# Ohmic and hard-wall stochastic heating in a capacitive etcher

## Problem

An argon-fed parallel-plate etcher is driven by a sinusoidal current of a single frequency. Its plasma consists of a quasineutral bulk with a sheath at each electrode. The electrons gain energy through collisions in the bulk (ohmic heating) and through reflection from the two moving sheath edges (stochastic heating).

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Bulk length | $d$ | 5 cm | given |
| Electron temperature | $k_BT_e$ | 3 eV | given |
| Drive frequency | $\omega/2\pi$ | 13.56 MHz | given |
| Amplitude of the electron current density | $J_1$ | 100 A/m² | given |
| Gas pressure | $p$ | 1 Pa | given |
| Gas temperature | $T_g$ | 300 K | given |
| Plasma density | $n$ | 1.0 × 10¹⁶ m⁻³ | assumed |
| Momentum-transfer rate coefficient | $K_m$ | 1.0 × 10⁻¹³ m³/s | assumed |

The two assumed values define a model plasma, and every number that depends on them belongs to that model. The constants are the elementary charge $e$ = 1.602 × 10⁻¹⁹ C, the electron mass $m$ = 9.109 × 10⁻³¹ kg and $k_B$ = 1.381 × 10⁻²³ J/K.

Use these premises.

1. **Homogeneous plasma.** The geometry is planar, and the ions are immobile with uniform density $n$. The electron density is $n$ in the bulk and drops to zero at a sharp edge on each side. No electrons are lost to the electrodes.
2. **Bulk friction.** The bulk electrons have a uniform drift velocity $u(t)$ and feel a mean friction force $-m\nu u$. The momentum-transfer frequency $\nu=K_m n_g$ is independent of electron speed, and the gas density is $n_g=p/(k_BT_g)$.
3. **Hard wall.** Each edge reflects electrons instantaneously and elastically in its own rest frame.
4. **Stationary incident Maxwellian.** At every phase of the cycle, the electrons arriving at an edge have a Maxwellian distribution of density $n$, temperature $T_e$ and zero drift. This premise is imposed separately: the drift of premise 2 is left out of the incident distribution.
5. **Slow edge.** The velocity amplitude $u_0$ of the edge is small compared with $v_t=\sqrt{k_BT_e/m}$, and the mean stochastic power is kept to lowest order in $u_0/v_t$.

**(a)** Derive and evaluate the mean ohmic power per unit electrode area.

**(b)** Do the same for the stochastic power of the two sheaths, and bound the error made by premise 5.

**(c)** Find the condition under which the two powers are equal, and the corresponding collision frequency, mean free path and pressure.

**(d)** Find how the condition changes if the incident electrons share part or all of the bulk drift.

## Solution

The symbol $S$ denotes a power per unit electrode area, counted positive when the electrons gain energy. Amplitudes are peak values, and angle brackets denote an average over one period. We need

$$\langle\cos\omega t\rangle=\langle\cos^3\omega t\rangle=0,\qquad \langle\cos^2\omega t\rangle=\tfrac12,\qquad \langle\cos^4\omega t\rangle=\tfrac38 .$$

At each prompt, write down your prediction before reading on.

### Step 1. Relate the edge motion to the current

> **Predict.** While the left sheath expands, what does the right sheath do? How fast do the two edges move?

Let $x$ point from the left electrode to the right one, and choose the origin of time so that $u(t)=u_0\cos\omega t$. The electron current density is $J=-enu$, so

$$u_0=\frac{J_1}{en}.$$

The electrons keep their density and none is lost, so they move as a slab of fixed length $d$. Both edges travel with the velocity $u(t)$, and one sheath shrinks as the other expands. With the data,

$u_0$ = (100 A/m²) / [(1.60 × 10⁻¹⁹ C)(1.0 × 10¹⁶ m⁻³)] = 6.24 × 10⁴ m/s,

where the units combine as A·m/C = m/s. With $\omega$ = 8.52 × 10⁷ s⁻¹, each edge swings about its mean position with the amplitude $u_0/\omega$ = 0.733 mm.

At each edge we measure velocities outward, from the bulk toward the electrode. The outward edge velocity $w$ is then $u(t)$ on the right and $-u(t)$ on the left. Positive $w$ means that the edge recedes from the bulk.

### Step 2. Find the ohmic power

> **Predict.** The bulk field has to accelerate the electrons and also balance their friction. At fixed $J_1$, will the mean power depend on $\omega$?

With the bulk electric field $E$, the equation of motion is

$$m\frac{du}{dt}=-eE-m\nu u .$$

Multiplying by $nu$ and using $J=-enu$ gives the power delivered per unit volume:

$$JE=\frac{d}{dt}\left(\tfrac12 nmu^2\right)+nm\nu u^2 .$$

The first term is the derivative of a periodic function and averages to zero, so $\omega$ drops out. The second averages to $\tfrac12nm\nu u_0^2$. Multiplying by the bulk length,

$$S_{\rm ohm}=\tfrac12\,nmu_0^2\,\nu d=\frac{mJ_1^2}{2e^2n}\,\nu d. \tag{1}$$

The factors are

- $n_g$ = (1 Pa) / [(1.38 × 10⁻²³ J/K)(300 K)] = 2.41 × 10²⁰ m⁻³,
- $\nu$ = (1.0 × 10⁻¹³ m³/s)(2.41 × 10²⁰ m⁻³) = 2.41 × 10⁷ s⁻¹,
- $\nu d$ = (2.41 × 10⁷ s⁻¹)(0.050 m) = 1.21 × 10⁶ m/s,
- $\tfrac12nmu_0^2$ = 1.77 × 10⁻⁵ J/m³, the peak kinetic energy density of the drift.

An energy density times a velocity is a power per unit area. The answer to (a) is

$S_{\rm ohm}$ = (1.77 × 10⁻⁵ J/m³)(1.21 × 10⁶ m/s) = **21.4 W/m²**.

### Step 3. Follow one reflection

> **Predict.** An electron with outward velocity $v$ meets an edge with outward velocity $w$. What is its velocity afterward, and for which sign of $w$ does it gain energy?

In the frame of the edge the electron arrives with $v-w$ and leaves with $-(v-w)$. Adding $w$ to return to the laboratory frame gives $v'=2w-v$. The velocity components parallel to the edge are unchanged, so the energy change is

$$\Delta\varepsilon=\tfrac12m\left[(2w-v)^2-v^2\right]=-2mw\,(v-w). \tag{2}$$

An electron reaches the edge if $v>w$. It therefore gains energy from an advancing edge ($w<0$) and loses energy to a receding one ($w>0$).

### Step 4. Add up the reflections

> **Predict.** The edge spends equal times advancing and receding. Find two reasons why the gains and losses fail to cancel.

By premise 4, the distribution of the outward velocity component is

$$f(v)=\frac{n}{\sqrt{2\pi}\,v_t}\exp\left(-\frac{v^2}{2v_t^2}\right).$$

The mean speed follows from the Maxwellian distribution of the speed $c$ in three dimensions:

$$\bar v=\int_0^\infty\frac{4\pi c^3}{(2\pi v_t^2)^{3/2}}\exp\left(-\frac{c^2}{2v_t^2}\right)dc=\sqrt{\frac8\pi}\,v_t=\sqrt{\frac{8k_BT_e}{\pi m}} .$$

The first three moments of $f$ over positive velocities are

$$\int_0^\infty f\,dv=\frac n2,\qquad \Gamma\equiv\int_0^\infty vf\,dv=\frac{nv_t}{\sqrt{2\pi}}=\frac{n\bar v}{4},\qquad \int_0^\infty v^2f\,dv=\frac{nv_t^2}{2}.$$

Electrons in the interval $dv$ strike the moving edge at the rate $(v-w)f(v)\,dv$ per unit area. Multiplying by Eq. (2) and integrating gives the instantaneous power at one edge:

$$S_1=-2mw\,G(w),\qquad G(w)=\int_w^\infty(v-w)^2f(v)\,dv. \tag{3}$$

The two factors of $v-w$ are the two reasons. At equal $|w|$, an advancing edge transfers more energy per reflection than a receding edge takes back, and it also meets more electrons per unit time.

### Step 5. Average over the cycle

> **Predict.** If $S_1$ is expanded in powers of $w$, which is the lowest power that survives the average?

Differentiating under the integral sign gives

$$G'(w)=-2\int_w^\infty(v-w)f\,dv,\qquad G''(w)=2\int_w^\infty f\,dv,\qquad G'''(w)=-2f(w).$$

The moments of Step 4 give $G(0)=nv_t^2/2$, $G'(0)=-n\bar v/2$ and $G''(0)=n$. Taylor's theorem with the Lagrange remainder turns Eq. (3) into

$$S_1=-nk_BT_e\,w+nm\bar v\,w^2-nm\,w^3+\tfrac23\,mf(\xi)\,w^4, \tag{4}$$

where $\xi$ lies between $0$ and $w$.

The first term is the work exchanged with the electron pressure $nk_BT_e$. It averages to zero, as does the cubic term. The quadratic term is the lowest that survives, and it gives

$$\langle S_1\rangle=\tfrac12\,nm\bar v\,u_0^2 .$$

The other edge performs the same outward motion half a period later and has the same average. For the two sheaths together,

$$S_{\rm stoc}=\tfrac12\,nmu_0^2\,(2\bar v)=\frac{mJ_1^2}{2e^2n}\,(2\bar v). \tag{5}$$

With $k_BT_e$ = 4.81 × 10⁻¹⁹ J and J/kg = m²/s², the speeds are $v_t$ = 7.26 × 10⁵ m/s and $\bar v$ = 1.16 × 10⁶ m/s. The power asked for in (b) is

$S_{\rm stoc}$ = (1.77 × 10⁻⁵ J/m³)(2.32 × 10⁶ m/s) = **41.1 W/m²**.

> **Predict.** Does the discarded quartic term raise or lower this value, and by how much at most?

Since $0<f(\xi)\le f(0)$, the term raises it. Its average at one edge is at most $\tfrac23mf(0)\cdot\tfrac38u_0^4=\tfrac14mf(0)u_0^4$. Using $f(0)=n\bar v/(4v_t^2)$ and dividing by $\tfrac12nm\bar v u_0^2$ bounds the relative correction $\delta$:

$$0<\delta\le\frac{u_0^2}{8v_t^2}.$$

Here $u_0/v_t$ = 0.0859, so the bound is 9.2 × 10⁻⁴. This completes (b).

### Step 6. Locate the crossover

> **Predict.** Which of $n$, $J_1$, $\omega$, $d$ and $T_e$ remain in the ratio of the two powers?

Equations (1) and (5) share the factor $mJ_1^2/(2e^2n)$, and neither contains $\omega$. Their ratio is

$$\frac{S_{\rm ohm}}{S_{\rm stoc}}=\frac{\nu d}{2\bar v}.$$

Of the five quantities, $d$ remains, and so does $T_e$ through $\bar v$. Under premises 1 to 5, bulk ohmic heating equals the stochastic heating of the two sheaths when

$$\boxed{\;\nu d=2\bar v\;} \tag{6}$$

At the stated pressure the ratio is 0.521, so stochastic heating is the larger part of the total of 62.6 W/m². The crossover collision frequency is

$\nu_c=2\bar v/d$ = (2.32 × 10⁶ m/s) / (0.050 m) = **4.64 × 10⁷ s⁻¹**.

Define the mean free path as $\lambda=\bar v/\nu$. Equation (6) then reads

$\lambda_c=d/2$ = **2.5 cm**.

Neither $\nu_c$ nor $\lambda_c$ depends on the two assumed values. The crossover pressure does, through $K_m$:

$$p_c=\frac{\nu_c}{K_m}\,k_BT_g=\frac{2\bar v\,k_BT_g}{K_m d}. \tag{7}$$

For the model gas, $\nu_c/K_m$ = 4.64 × 10²⁰ m⁻³, and the last answer to (c) is

$p_c$ = (4.64 × 10²⁰ m⁻³)(4.14 × 10⁻²¹ J) = **1.92 Pa**.

With all the other data held fixed, the ratio of the powers is $p/p_c$ and the ohmic share of the total is $p/(p+p_c)$:

| $p$ (Pa) | $S_{\rm ohm}$ (W/m²) | $S_{\rm stoc}$ (W/m²) | Ohmic share (%) |
|---|---|---|---|
| 0.5 | 10.7 | 41.1 | 20.7 |
| 1 | 21.4 | 41.1 | 34.2 |
| 1.92 | 41.1 | 41.1 | 50.0 |
| 10 | 214 | 41.1 | 83.9 |

### Step 7. Read the condition as a count of events

> **Predict.** At the crossover, does an electron collide with the gas as often as it is reflected by a sheath?

Per unit area, momentum-transfer collisions occur at the rate $n\nu d$. Dividing Eq. (1) by this rate gives a mean gain per collision of $\tfrac12mu_0^2$ = 11.1 meV.

To lowest order in $u_0/v_t$, reflections at the two edges occur at the rate $2\Gamma=n\bar v/2$. Dividing Eq. (5) by this rate gives a mean gain per reflection of $2mu_0^2$ = 44.3 meV.

One reflection thus supplies as much energy as four collisions, and equal powers require four collisions for each reflection. Writing this as $n\nu d=4\,(n\bar v/2)$ reproduces Eq. (6).

### Step 8. Let the incident electrons drift

> **Predict.** If the incident Maxwellian moves together with the edge, how much mean heating is left?

Replace premise 4 by a Maxwellian that drifts with the velocity $\eta u(t)$, where $\eta$ is a constant with $0\le\eta\le1$. At either edge the outward drift is $\eta w$, and the distribution is $f(v-\eta w)$. Shifting the integration variable in Eq. (3) by $\eta w$ gives

$$S_1=-2mw\,G\big((1-\eta)w\big).$$

The quadratic term of Eq. (4) is multiplied by $1-\eta$, and so is Eq. (5). The ohmic power is unchanged, so the answer to (d) is

$$\nu d=2(1-\eta)\,\bar v .$$

For $\eta=1$ no expansion is needed: $S_1=-2mw\,G(0)=-nk_BT_e\,w$, which averages to zero. The edge then meets the same distribution in its own frame at every phase, and the work done during its advance is returned during its retreat. Equation (6) is the case $\eta=0$, the stationary incident Maxwellian of premise 4.

The plot below shows the two powers of the model plasma against pressure for three values of $\eta$, with all the other data held fixed. The ohmic power rises in proportion to $p$, while the stochastic power is independent of $p$, and for $\eta=0$ the lines cross at $p_c$ = 1.92 Pa. A shared drift lowers the stochastic line by the factor $1-\eta$ and moves the crossing down to $(1-\eta)\,p_c$.

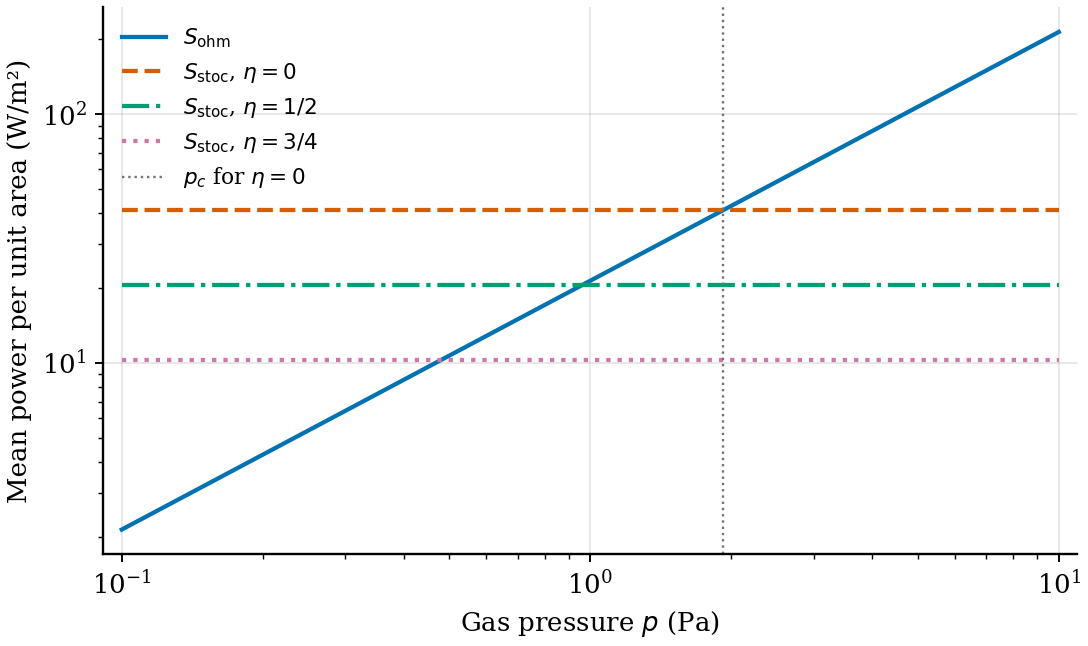

### Step 9. Vary the data

> **Predict.** Return to premise 4 and the original data, and make one change at a time. What happens if $J_1$ is doubled? Which bulk length gives equal powers at 1 Pa? Where is the crossover if $k_BT_e$ is lowered to 2 eV with $K_m$ unchanged?

Doubling $J_1$ multiplies both Eq. (1) and Eq. (5) by four. The total becomes 250 W/m², and the crossover stays where it was.

At 1 Pa, Eq. (6) gives equal powers for $d=2\bar v/\nu$ = (2.32 × 10⁶ m/s) / (2.41 × 10⁷ s⁻¹) = 9.60 cm.

At fixed $K_m$, Eq. (7) makes $p_c$ proportional to $\sqrt{T_e}$. At 2 eV the mean speed is 9.46 × 10⁵ m/s, and the crossover pressure of the model falls to 1.57 Pa.